# Single-k magnetic structures and the constant-moment condition

A magnetic structure built from one wave vector can give every ion the same moment length, or it can modulate the length from site to site. Which of the two happens depends on a complex amplitude vector and on where the wave vector lies in reciprocal space. The example below is a model two-dimensional channel layer: a triangular lattice of magnetic ions, one per primitive cell, with wave vector $\mathbf k=(1/3,1/3,0)$.

## Conventions

The ions sit at $\mathbf R=\sum_j n_j\mathbf a_j$ with integers $n_j$. The reciprocal basis obeys $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, and the components of $\mathbf k$ refer to the $\mathbf b_j$. A reciprocal vector $\mathbf G$ is one for which $e^{i\mathbf G\cdot\mathbf R}=1$ at every site; its components are integers. For a single layer $\mathbf R$, $\mathbf k$ and $\mathbf G$ lie in the plane, so the third component of $\mathbf k$ is zero.

The moment at site $\mathbf R$ is

$$\mathbf m(\mathbf R)=\mathbf S\,e^{-i\mathbf k\cdot\mathbf R}+\mathbf S^*e^{i\mathbf k\cdot\mathbf R},\qquad \mathbf S=\tfrac12(\mathbf u+i\mathbf v),\tag{1}$$

with real vectors $\mathbf u$ and $\mathbf v$. The second term is the complex conjugate of the first, so the sum is twice the real part of the first term:

$$\mathbf m(\mathbf R)=\mathbf u\cos(\mathbf k\cdot\mathbf R)+\mathbf v\sin(\mathbf k\cdot\mathbf R).\tag{2}$$

The dot product is taken without complex conjugation. Therefore

$$\mathbf S\cdot\mathbf S=\tfrac14\left(|\mathbf u|^2-|\mathbf v|^2+2i\,\mathbf u\cdot\mathbf v\right),\qquad \mathbf S\cdot\mathbf S^*=\tfrac14\left(|\mathbf u|^2+|\mathbf v|^2\right).\tag{3}$$

The first product can vanish although $\mathbf S$ does not. It does so when $\mathbf u$ and $\mathbf v$ are perpendicular and equally long.

## The result

Three cases cover all wave vectors.

- **Case A: $2\mathbf k$ is a reciprocal vector.** The length is the same at all sites for every $\mathbf S$.
- **Case B: $4\mathbf k$ is a reciprocal vector and $2\mathbf k$ is not.** The length is constant if and only if $\mathrm{Re}(\mathbf S\cdot\mathbf S)=0$, that is, $|\mathbf u|=|\mathbf v|$. The angle between $\mathbf u$ and $\mathbf v$ is free.
- **Case C: $4\mathbf k$ is not a reciprocal vector.** The length is constant if and only if $\mathbf S\cdot\mathbf S=0$, that is, $\mathbf u\perp\mathbf v$ and $|\mathbf u|=|\mathbf v|$. For nonzero $\mathbf S$ this is a circular spiral.

The case can be read from the components of $\mathbf k$. If all are multiples of 1/2, case A applies. If all are multiples of 1/4 but not all are multiples of 1/2, case B applies. Otherwise case C applies.

## First derivation: Fourier analysis of the squared length

**Step 1: square the moment.** Equation (1) gives

$$|\mathbf m(\mathbf R)|^2=2\,\mathbf S\cdot\mathbf S^*+(\mathbf S\cdot\mathbf S)\,e^{-2i\mathbf k\cdot\mathbf R}+(\mathbf S\cdot\mathbf S)^*e^{2i\mathbf k\cdot\mathbf R}.\tag{4}$$

The squared length thus consists of a constant and two waves with wave vectors $\pm2\mathbf k$.

**Step 2: build a filter.** Let $\langle\dots\rangle$ be the average over a block with $n_j=0,\dots,N-1$ along each lattice direction, in the limit $N\to\infty$. For a plane wave $e^{i\mathbf q\cdot\mathbf R}$ the average is a product of one factor per direction. With $\varphi=\mathbf q\cdot\mathbf a_j$, the factor for direction $j$ is

$$\frac1N\sum_{n=0}^{N-1}e^{in\varphi}=\frac{1-e^{iN\varphi}}{N\,(1-e^{i\varphi})}\qquad(e^{i\varphi}\neq1).\tag{5}$$

Its magnitude is at most $1/(N|\sin(\varphi/2)|)$, which tends to zero. If $\mathbf q$ is not a reciprocal vector, at least one direction has $e^{i\varphi}\ne1$. The other factors have magnitude at most 1, so the whole average vanishes. If $\mathbf q$ is a reciprocal vector, every term is 1 and so is the average. Write $\Delta(\mathbf q)=1$ in the latter case and $\Delta(\mathbf q)=0$ in the former.

**Step 3: apply the filter.** Multiply (4) by $e^{2i\mathbf k\cdot\mathbf R}$ and average:

$$\left\langle|\mathbf m|^2e^{2i\mathbf k\cdot\mathbf R}\right\rangle=2\,\mathbf S\cdot\mathbf S^*\,\Delta(2\mathbf k)+\mathbf S\cdot\mathbf S+(\mathbf S\cdot\mathbf S)^*\,\Delta(4\mathbf k).\tag{6}$$

**Step 4: demand a constant length.** Let $|\mathbf m(\mathbf R)|=M$ at all sites, and let $2\mathbf k$ not be a reciprocal vector. The left side of (6) is then $M^2\Delta(2\mathbf k)=0$, and the first term on the right vanishes too. What remains is

$$\mathbf S\cdot\mathbf S+(\mathbf S\cdot\mathbf S)^*\,\Delta(4\mathbf k)=0.\tag{7}$$

In case C, $\Delta(4\mathbf k)=0$ and the condition is $\mathbf S\cdot\mathbf S=0$. In case B, $\Delta(4\mathbf k)=1$ and the condition is $2\,\mathrm{Re}(\mathbf S\cdot\mathbf S)=0$.

**Step 5: show that the conditions suffice.** In case C, setting $\mathbf S\cdot\mathbf S=0$ in (4) leaves the constant $2\,\mathbf S\cdot\mathbf S^*$. In case B, the square of $e^{-2i\mathbf k\cdot\mathbf R}$ is 1, so this factor is $\pm1$. The site-dependent part of (4) is therefore $\pm2\,\mathrm{Re}(\mathbf S\cdot\mathbf S)$, which vanishes under the stated condition. In case A the factor is 1 at every site, and (4) becomes $2\,\mathbf S\cdot\mathbf S^*+2\,\mathrm{Re}(\mathbf S\cdot\mathbf S)=|\mathbf u|^2$ for any $\mathbf S$.

**A measure of the modulation.** The same filter shows how far a structure in case C is from constant length. Subtract $2\,\mathbf S\cdot\mathbf S^*$ from (4), square and average. The terms with $e^{\pm4i\mathbf k\cdot\mathbf R}$ drop out, and the cross term gives

$$\left\langle\left(|\mathbf m|^2-2\,\mathbf S\cdot\mathbf S^*\right)^2\right\rangle=2\,|\mathbf S\cdot\mathbf S|^2.\tag{8}$$

The magnitude of $\mathbf S\cdot\mathbf S$ thus sets the root-mean-square variation of the squared length.

## Second derivation: three moments on a line

This route uses real vectors and no averages. Choose a lattice vector $\mathbf t$ and let $\alpha=\mathbf k\cdot\mathbf t$. Equation (2) gives the moments at the origin and at $\mathbf t$:

$$\mathbf m(0)=\mathbf u,\qquad \mathbf m(\mathbf t)=\mathbf u\cos\alpha+\mathbf v\sin\alpha.\tag{9}$$

**Step 1: relate three moments.** The addition theorems for sine and cosine, applied to (2), give $\mathbf m(\mathbf R+\mathbf t)+\mathbf m(\mathbf R-\mathbf t)=2\cos\alpha\,\mathbf m(\mathbf R)$. With $\mathbf R=\mathbf t$ this becomes

$$\mathbf m(2\mathbf t)=2\cos\alpha\,\mathbf m(\mathbf t)-\mathbf m(0).\tag{10}$$

**Step 2: compare lengths.** Squaring (10) and moving $|\mathbf m(0)|^2$ to the left gives

$$|\mathbf m(2\mathbf t)|^2-|\mathbf m(0)|^2=4\cos\alpha\left[\cos\alpha\,|\mathbf m(\mathbf t)|^2-\mathbf m(\mathbf t)\cdot\mathbf m(0)\right].\tag{11}$$

If all three moments have length $M$, the left side is zero. For $\cos\alpha\neq0$ it follows that

$$\mathbf m(0)\cdot\mathbf m(\mathbf t)=M^2\cos\alpha.\tag{12}$$

Equal lengths therefore fix the angle between successive moments.

**Step 3: case C.** Since $4\mathbf k$ is not a reciprocal vector, some $\mathbf t$ has $4\alpha$ different from every multiple of $2\pi$. Then $\sin2\alpha\neq0$, so neither $\sin\alpha$ nor $\cos\alpha$ vanishes. Equation (12) holds, and (9) can be solved for $\mathbf v$:

$$\mathbf v=\frac{\mathbf m(\mathbf t)-\mathbf u\cos\alpha}{\sin\alpha}.\tag{13}$$

Using $|\mathbf u|=M$ and (12),

$$\mathbf u\cdot\mathbf v=\frac{M^2\cos\alpha-M^2\cos\alpha}{\sin\alpha}=0,\qquad |\mathbf v|^2=\frac{M^2-2M^2\cos^2\alpha+M^2\cos^2\alpha}{\sin^2\alpha}=M^2.\tag{14}$$

The vectors are perpendicular and equally long. Conversely, if they are, Pythagoras' theorem applied to (2) gives $|\mathbf m(\mathbf R)|^2=M^2(\cos^2+\sin^2)=M^2$ at every site.

**Step 4: case B.** Every phase $\mathbf k\cdot\mathbf R$ is now a multiple of $\pi/2$. Because $2\mathbf k$ is not a reciprocal vector, some $\mathbf t$ has an odd multiple. There $\cos\alpha=0$, so (11) places no condition on the angle, while (9) gives $\mathbf m(\mathbf t)=\pm\mathbf v$. Equal lengths at $0$ and $\mathbf t$ require $|\mathbf u|=|\mathbf v|$. This is sufficient, because each site carries $\pm\mathbf u$ or $\pm\mathbf v$.

**Step 5: case A.** Every phase is a multiple of $\pi$. Each site carries $\pm\mathbf u$, and the length is $|\mathbf u|$ without further condition.

## What each route assumes

Both routes assume a lattice with one magnetic ion per primitive cell and a moment given by (1) with a single pair $\pm\mathbf k$. Neither uses an energy, an exchange constant or an anisotropy.

The first route also assumes an unbounded lattice, because its filter rests on the limit $N\to\infty$. It takes the length as constant at all sites, and in return it yields the measure (8).

The second route takes no limit. In case C its necessary condition follows from equal lengths at the three sites $0$, $\mathbf t$ and $2\mathbf t$, provided $\sin2\alpha\neq0$. It therefore holds for a finite flake that contains three such sites. In case B two sites suffice, provided $\alpha$ is an odd multiple of $\pi/2$.

## Application to the triangular layer

Take $|\mathbf a_1|=|\mathbf a_2|$ with an angle of $2\pi/3$ between them, and $\mathbf k=(1/3,1/3,0)$. The phase is $\mathbf k\cdot\mathbf R=2\pi(n_1+n_2)/3$, so the sites form three sublattices labelled by $p=(n_1+n_2)\bmod 3$. At $\mathbf R=\mathbf a_1$ the phase of $4\mathbf k$ is $8\pi/3$, which is not a multiple of $2\pi$. The layer belongs to case C.

The three sublattice moments are

$$\mathbf m_0=\mathbf u,\qquad \mathbf m_1=-\tfrac12\mathbf u+\tfrac{\sqrt3}{2}\mathbf v,\qquad \mathbf m_2=-\tfrac12\mathbf u-\tfrac{\sqrt3}{2}\mathbf v.\tag{15}$$

They add to zero for any $\mathbf u$ and $\mathbf v$, so a vanishing net moment does not establish equal lengths. The squared lengths are

$$|\mathbf m_0|^2=|\mathbf u|^2,\qquad |\mathbf m_{1,2}|^2=\tfrac14|\mathbf u|^2+\tfrac34|\mathbf v|^2\mp\tfrac{\sqrt3}{2}\,\mathbf u\cdot\mathbf v,\tag{16}$$

with the upper sign for $p=1$. Equality of the last two requires $\mathbf u\cdot\mathbf v=0$; equality with the first then requires $|\mathbf u|=|\mathbf v|$. This agrees with the general result.

The nearest neighbours lie at $\pm\mathbf a_1$, $\pm\mathbf a_2$ and $\pm(\mathbf a_1+\mathbf a_2)$. Their phases differ from that of the central ion by $\pm2\pi/3$, up to multiples of $2\pi$. With constant length, each moment therefore makes an angle of 120° with all six neighbours.

### Four amplitude choices compared

Let the model have an assumed length $|\mathbf u|=$ 4 $\mu_B$. In the second row of the table $|\mathbf v|$ has the assumed value 3 $\mu_B$; in the other rows $|\mathbf v|=|\mathbf u|$. The same amplitudes are also used with $\mathbf k=(1/4,0,0)$, which is case B. There, sites with even $n_1$ have length $|\mathbf u|$ and sites with odd $n_1$ have length $|\mathbf v|$. All lengths are in $\mu_B$.

| Amplitudes | (1/3,1/3,0), $p=0$ | $p=1$ | $p=2$ | (1/4,0,0), even $n_1$ | odd $n_1$ |
|---|---|---|---|---|---|
| perpendicular, equal | 4 | 4.00 | 4.00 | 4 | 4 |
| perpendicular, unequal | 4 | 3.28 | 3.28 | 4 | 3 |
| equal, angle $\pi/3$ | 4 | 3.01 | 4.79 | 4 | 4 |
| equal, parallel | 4 | 1.46 | 5.46 | 4 | 4 |

The first row is the circular structure, and it has constant length for both wave vectors. The third and fourth rows satisfy $|\mathbf u|=|\mathbf v|$ but not $\mathbf u\perp\mathbf v$. They have constant length for $(1/4,0,0)$ and unequal lengths for $(1/3,1/3,0)$. With $(1/4,0,0)$ the parallel choice gives the collinear sequence $\mathbf u,\mathbf u,-\mathbf u,-\mathbf u$ along $\mathbf a_1$.

Equality of the last two lengths in (16) requires $\mathbf u\cdot\mathbf v=0$; the plot illustrates this step for $\mathbf k=(1/3,1/3,0)$. It shows the moment lengths on the three sublattices against the angle between $\mathbf u$ and $\mathbf v$, with $|\mathbf u|=|\mathbf v|=$ 4 $\mu_B$ held fixed. The curves for $p=1$ and $p=2$ cross only where $\mathbf u$ and $\mathbf v$ are perpendicular, and there they also meet the constant length for $p=0$.

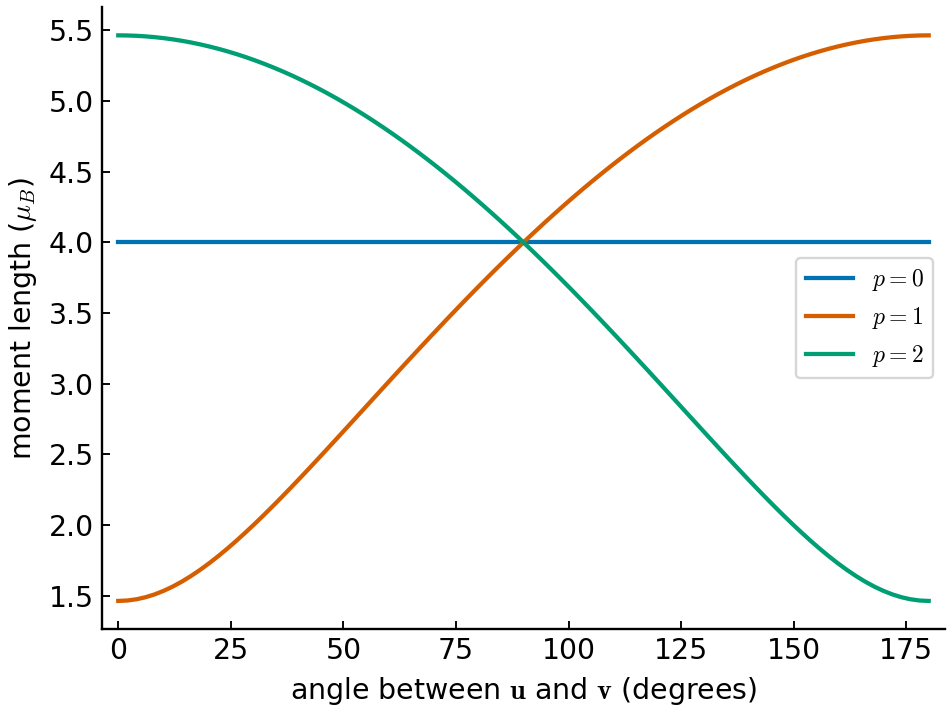

For the second row, (3) gives $\mathbf S\cdot\mathbf S=$ 1.75 $\mu_B^2$. By (8), the squared length in the $(1/3,1/3,0)$ structure then has a root-mean-square deviation of 2.47 $\mu_B^2$ from its mean.

### Freedom that remains

The condition $\mathbf S\cdot\mathbf S=0$ contains dot products alone, so a common rotation of $\mathbf u$ and $\mathbf v$ preserves it. Constant length thus leaves the orientation of the spin plane open. Replacing $\mathbf v$ by $-\mathbf v$ turns $\mathbf S\cdot\mathbf S$ into its complex conjugate, so both senses of rotation are allowed.

The complex vector $\mathbf S$ has six real parameters. In case C the real and imaginary parts of $\mathbf S\cdot\mathbf S=0$ remove two of them. The four that remain are the moment length and the three angles that orient the perpendicular pair $\mathbf u,\mathbf v$.